# Statistical error of roughness measured on edges of finite length

A roughness value computed from a finite length of resist edge is a random variable. For $M$ independent Gaussian edges of length $L$, with known mean position and an exponential covariance of correlation length $\xi \ll L$, its relative standard error is approximately $\sqrt{\xi/(2ML)}$. This error sets the edge length needed to tell two resists apart.

## 1. Premises and conventions

Let $y$ be the coordinate along the line, and let $h_m(y)$ be the sideways displacement of edge number $m$ from its mean position. Angle brackets denote the average over the ensemble of all edges that the process can produce. The premises are the following.

1. **Known mean.** The mean position is known in advance, so $\langle h_m(y)\rangle = 0$. No offset or slope is fitted to the data.
2. **Gaussian edge.** Each $h_m(y)$ is a stationary Gaussian random process.
3. **Exponential covariance.** The displacements at two points of one edge have the covariance
$$
C(y-y') = \langle h_m(y)\,h_m(y')\rangle = \sigma^2 e^{-|y-y'|/\xi}. \tag{1}
$$
4. **Independent edges.** The $M$ edges are statistically independent and share the same $\sigma$ and $\xi$.
5. **Complete record.** Each edge is recorded continuously over $0 \le y \le L$, without measurement noise.

The roughness $\sigma$ is one standard deviation of the edge position. The correlation length $\xi$ is the distance at which the covariance has fallen to $1/e$ of its peak.

The estimate $s$ of $\sigma$ is formed by taking the mean square of each edge, averaging over the edges, and taking the square root last:

$$
Q_m = \frac{1}{L}\int_0^L h_m(y)^2\,dy, \qquad s^2 = \frac{1}{M}\sum_{m=1}^{M} Q_m. \tag{2}
$$

The quantity sought is the relative standard error

$$
\varepsilon = \frac{\sqrt{\operatorname{Var}(s)}}{\sigma}.
$$

A constant factor cancels in this ratio, so a roughness quoted as $3\sigma$ has the same $\varepsilon$.

## 2. Mean and variance of the squared roughness

### The mean

Equation (1) gives $\langle h_m(y)^2\rangle = \sigma^2$ at every point. Averaging Eq. (2) under the integral sign therefore gives $\langle Q_m\rangle = \sigma^2$ and $\langle s^2\rangle = \sigma^2$. The estimate $s^2$ is unbiased for any $L$ and $M$. Its relative deviation

$$
\delta = \frac{s^2}{\sigma^2} - 1
$$

has zero mean, and we write its variance as $v = \langle\delta^2\rangle$.

### The variance for one edge

The square of an integral is a double integral. Dropping the edge index, we have

$$
\operatorname{Var}(Q) = \frac{1}{L^2}\int_0^L\!\!\int_0^L \Big[\langle h(y)^2 h(y')^2\rangle - \sigma^4\Big]\,dy'\,dy.
$$

The fourth moment follows from Isserlis' theorem, which holds for jointly Gaussian variables of zero mean: the average of a product of four of them is the sum, over the three ways of pairing them, of the products of the pair averages. One pairing joins each point with itself and gives $\sigma^4$. The other two join $y$ with $y'$, and each gives $C^2$. Thus

$$
\langle h(y)^2 h(y')^2\rangle = \sigma^4 + 2\,C(y-y')^2.
$$

The term $\sigma^4$ cancels, which leaves

$$
\operatorname{Var}(Q) = \frac{2\sigma^4}{L^2}\int_0^L\!\!\int_0^L e^{-2|y-y'|/\xi}\,dy'\,dy. \tag{3}
$$

Because the covariance enters squared, the fluctuations of $h^2$ decay over the distance $\xi/2$.

The integrand depends on the separation $u = |y-y'|$. Within the square of side $L$, the points with a separation between $u$ and $u+du$ fill two strips, one on each side of the diagonal, with total area $2(L-u)\,du$. The double integral is therefore twice the following single integral, which we integrate by parts:

$$
\int_0^L (L-u)\,e^{-2u/\xi}\,du = \frac{L\xi}{2} - \frac{\xi}{2}\int_0^L e^{-2u/\xi}\,du = \frac{L\xi}{2} - \frac{\xi^2}{4}\left(1 - e^{-2L/\xi}\right).
$$

Multiplying by $4\sigma^4/L^2$ and taking out the first term as a factor gives

$$
\operatorname{Var}(Q) = \frac{2\sigma^4\xi}{L}\,g, \qquad g = 1 - \frac{\xi}{2L}\left(1 - e^{-2L/\xi}\right). \tag{4}
$$

The finite-length factor $g$ is positive, since the integrand of Eq. (3) is positive. The bracket in $g$ lies between 0 and 1, so

$$
1 - \frac{\xi}{2L} < g < 1.
$$

### The variance for many edges

The variances of independent variables add. The sum of the $Q_m$ has $M$ times the variance of one edge, and dividing that sum by $M$ divides its variance by $M^2$. Hence $\operatorname{Var}(s^2) = \operatorname{Var}(Q)/M$, and

$$
v = q\,g, \qquad q = \frac{2\xi}{ML}. \tag{5}
$$

Equation (5) holds for every $L$ and $M$ under premises 1 to 5.

The same fourth moment shows that the square of a single Gaussian value has variance $2\sigma^4$, so $N$ independent values would give $v = 2/N$. For long edges, $g \to 1$, and the record is worth $N = ML/\xi$ independent values, one per correlation length. For short edges, expanding the exponential gives $g \approx L/\xi$ and $v \to 2/M$, so each edge is worth one value.

## 3. From the squared roughness to the roughness

Define the ratio of the estimate to the true roughness,

$$
r = \frac{s}{\sigma} = \sqrt{1+\delta}.
$$

To first order in $\delta$, $r - 1 = \delta/2$. The standard deviation of $r$ is then half that of $\delta$, so $\varepsilon \approx \sqrt{v}/2$. Inserting Eq. (5) with $g \to 1$ for $L \gg \xi$ gives the result:

$$
\boxed{\;\varepsilon \approx \varepsilon_0 = \sqrt{\frac{\xi}{2ML}}\;} \tag{6}
$$

The 2 in the denominator is the product of the factor 2 from the Gaussian pairings and the factor $1/4$ from the square root, both acting on the variance.

Two approximations were made: $g$ was replaced by 1, and the square root was linearized. The first is bounded by the inequality below Eq. (4). The next section bounds the second.

## 4. Bounding the error of the linearization

### An identity for the square root

Let $E = \langle (r-1)^2\rangle$ be the mean-square relative error of $s$. Since $\delta = (r-1)(r+1)$, we have $(r-1)^2 = \delta^2/(1+r)^2$. Separating the first two terms of the expansion in $\delta$ gives

$$
(r-1)^2 = \frac{\delta^2}{4} - \frac{\delta^3}{8} + R\,\delta^4, \qquad R = \frac{r^2+4r+5}{8(1+r)^4}. \tag{7}
$$

This is an identity, as substituting $\delta = r^2-1$ confirms. For $r \ge 0$ the numerator of $R$ does not exceed $5(1+r)^4$, so $0 < R \le 5/8$. To bound $E$ we therefore need the third and fourth moments of $\delta$.

### The higher moments

The Karhunen–Loève theorem applies to a zero-mean Gaussian process with continuous covariance on a finite interval. It expands the edge as

$$
h(y) = \sum_k \sqrt{\lambda_k}\,z_k\,\phi_k(y), \qquad \int_0^L C(y-y')\,\phi_k(y')\,dy' = \lambda_k\,\phi_k(y),
$$

where the $\phi_k$ are orthonormal, the eigenvalues $\lambda_k$ are non-negative, and the $z_k$ are independent standard normal variables. Orthonormality gives $Q = \sum_k \lambda_k z_k^2/L$. Letting one index $j$ run over all modes of all edges, and subtracting the mean, we obtain

$$
\delta = \sum_j w_j\,(z_j^2-1), \qquad w_j = \frac{\lambda_j}{ML\sigma^2}. \tag{8}
$$

To bound the weights, evaluate the eigenvalue equation at the point where $|\phi_k|$ is largest. The magnitude of the integral cannot exceed that largest value times the integral of $C$ over the whole axis, which is $2\sigma^2\xi$. Hence $\lambda_k \le 2\sigma^2\xi$, and $0 \le w_j \le q$.

The variable $z^2-1$ has the cumulant generating function $-t - \tfrac12\ln(1-2t)$, so its second, third and fourth cumulants are 2, 8 and 48. Cumulants of independent terms add, and a weight $w$ multiplies the $n$th cumulant by $w^n$. For a variable of zero mean, the second and third moments equal the cumulants, and the fourth moment is the fourth cumulant plus three times the squared variance. Using $w_j \le q$ and $v \le q$, we find

$$
v = 2\sum_j w_j^2, \qquad 0 \le \langle\delta^3\rangle = 8\sum_j w_j^3 \le 4qv,
$$

$$
\langle\delta^4\rangle = 48\sum_j w_j^4 + 3v^2 \le 24q^2v + 3qv.
$$

Now average Eq. (7). Dropping the positive last term gives a lower bound, and dropping the term in $\langle\delta^3\rangle$ gives an upper bound:

$$
\frac{v}{4}\,(1-2q) \le E \le \frac{v}{4}\left(1 + \frac{15}{2}q + 60q^2\right). \tag{9}
$$

### Bias and standard error

Because $\langle r^2\rangle = 1$, expanding the square in the definition of $E$ gives $E = 2 - 2\langle r\rangle$. It follows that

$$
\langle r\rangle = 1 - \frac{E}{2}, \qquad \varepsilon^2 = 1 - \langle r\rangle^2 = E\left(1 - \frac{E}{4}\right). \tag{10}
$$

The estimate $s$ is thus low on average, by the fraction $\xi/(4ML)$ to leading order. This bias is $\varepsilon_0/2$ times the standard error.

From $(r-1)^2 \le \delta^2$ we also have $E \le v \le q$, so $\varepsilon^2$ lies between $E(1-q/4)$ and $E$. Combine this with Eq. (9), and use $v/4 = g\,\varepsilon_0^2$ and $(1-2q)(1-q/4) \ge 1 - 9q/4$. For $q < 4/9$, where all these factors are positive,

$$
g\left(1 - \frac{9}{4}q\right) \le \frac{\varepsilon^2}{\varepsilon_0^2} \le g\left(1 + \frac{15}{2}q + 60q^2\right). \tag{11}
$$

As $L/\xi$ grows, $g \to 1$ and $q \to 0$ for every $M \ge 1$, so both bounds tend to 1. This proves Eq. (6) under premises 1 to 5 and the condition $L \gg \xi$.

## 5. Consequences for a measurement

In Eq. (6), the number of edges and their length enter through the total length $ML$. Halving the error takes four times that length. The relative error is independent of $\sigma$, and at fixed relative error the required length is proportional to $\xi$.

The result carries over to line-width roughness when the two edges of a line are independent and each satisfies the premises. The deviation of the width is the difference of the two displacements, which is Gaussian with covariance $2\sigma^2 e^{-|y-y'|/\xi}$. The prefactor cancels in the relative error, so Eq. (6) holds with $M$ counting independent lines.

## 6. Comparing two resists

Let resists A and B have the roughnesses $\sigma_A$ and $\sigma_B = (1+\Delta)\sigma_A$, with $\Delta > 0$. Assume that they share the same $\xi$ and that each is measured on its own $M$ edges of length $L$, independently of the other. The distribution of $r$ is fixed by $M$ and $L/\xi$, so both measurements have the same $\langle r\rangle$ and $\varepsilon$.

The measured difference $D = s_B - s_A$ then has

$$
\langle D\rangle = \langle r\rangle\,\Delta\,\sigma_A, \qquad \operatorname{Var}(D) = \varepsilon^2\sigma_A^2\left[1 + (1+\Delta)^2\right].
$$

The expected difference, in units of its own standard error, is

$$
Z = \frac{\langle r\rangle\,\Delta}{\varepsilon\sqrt{1+(1+\Delta)^2}} \approx Z_0 = \frac{\Delta}{\varepsilon_0\sqrt{1+(1+\Delta)^2}}. \tag{12}
$$

Requiring $Z_0$ to reach a target $Z_*$ and solving for the total length per resist gives

$$
ML \ge \frac{Z_*^2\,\xi\left[1+(1+\Delta)^2\right]}{2\Delta^2}. \tag{13}
$$

The terms of Eq. (8) are independent, and $\sum_j w_j^4/v^2 \le q/(2g)$ tends to zero for long edges. This is Lyapunov's condition for the central limit theorem, so $\delta$ becomes normally distributed. So do $r-1 = \delta/(1+r)$, since $r$ tends to 1 in probability, and the difference $D$. In this normal limit, the probability of ranking the resists in the wrong order, $D<0$, is

$$
P = \frac12\operatorname{erfc}\!\left(\frac{Z_0}{\sqrt2}\right). \tag{14}
$$

## 7. Numerical illustration

Take two model resists whose roughnesses differ by 5 percent. Resist A has an assumed roughness of 1.5 nm, so resist B has 1.575 nm. Both have an assumed correlation length of 20 nm. Each recorded edge is 1000 nm long, which is 50 correlation lengths, and the finite-length factor $g$ is 0.990. The target is a separation of 3 standard errors.

Equation (13) asks for a total edge length of 75.7 µm per resist. Rounded up to whole edges, this is 76 edges of each resist. The table evaluates Eqs. (6), (12) and (14) for this number and for three smaller samples.

| Edges per resist, $M$ | $\varepsilon_0$ (percent) | Separation $Z_0$ | Wrong ranking $P$, normal limit (percent) |
|---|---|---|---|
| 1 | 10 | 0.345 | 37 |
| 4 | 5 | 0.690 | 25 |
| 16 | 2.50 | 1.38 | 8.4 |
| 76 | 1.15 | 3.01 | 0.13 |

With one edge per resist, the standard error of each roughness value exceeds the difference to be detected. With 76 edges, the true difference of 0.075 nm stands against a standard error of the difference of 0.025 nm.

For this largest sample, $q$ is 5.26 × 10⁻⁴, and Eq. (11) places $\varepsilon$ between 1.141 and 1.144 percent, compared with 1.147 percent from Eq. (6). Inserting the upper bound on $\varepsilon$ and the bound $\langle r\rangle \ge 1 - q/2$ into Eq. (12) shows that $Z$ is at least 3.01. The 76 edges per resist therefore meet the target for the two model resists, with the finite length, the nonlinearity of the square root and the bias all taken into account.

The approximation $\varepsilon_0$ of Eq. (6) is compared in the plot with the bounds on $\varepsilon$ from Eq. (11), for a single edge ($M = 1$) of varying length $L$ at fixed $\xi$ = 20 nm. The bounds lie far apart for short edges, narrow to the range from 9.5 to 11.8 percent at $L$ = 1000 nm, and close in on the line $\varepsilon_0 \propto L^{-1/2}$ as the edge grows longer. Only at $L$ = 4.0 µm does $\varepsilon_0$ fall to the difference of 5 percent between the two resists.

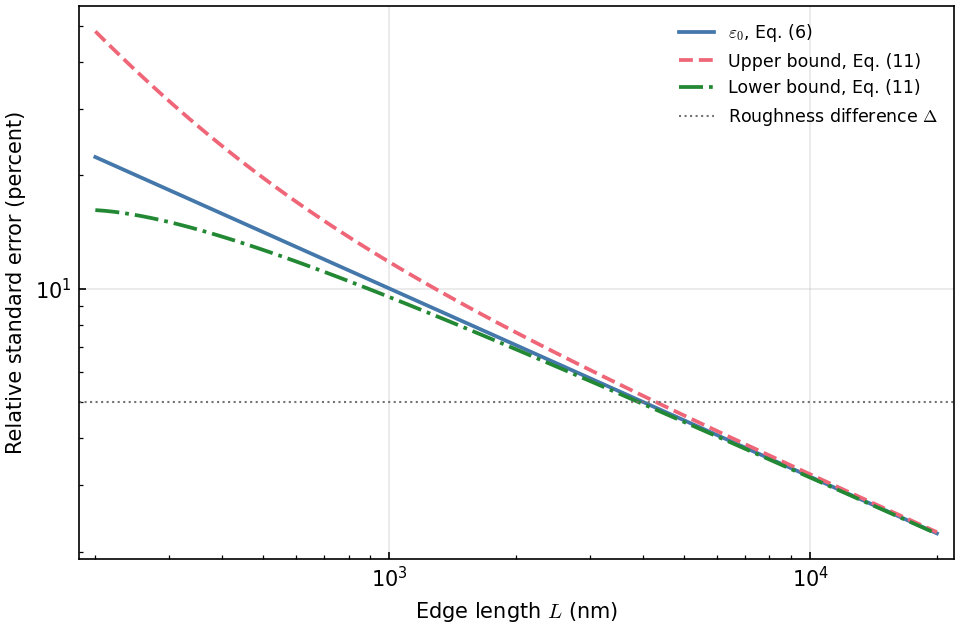

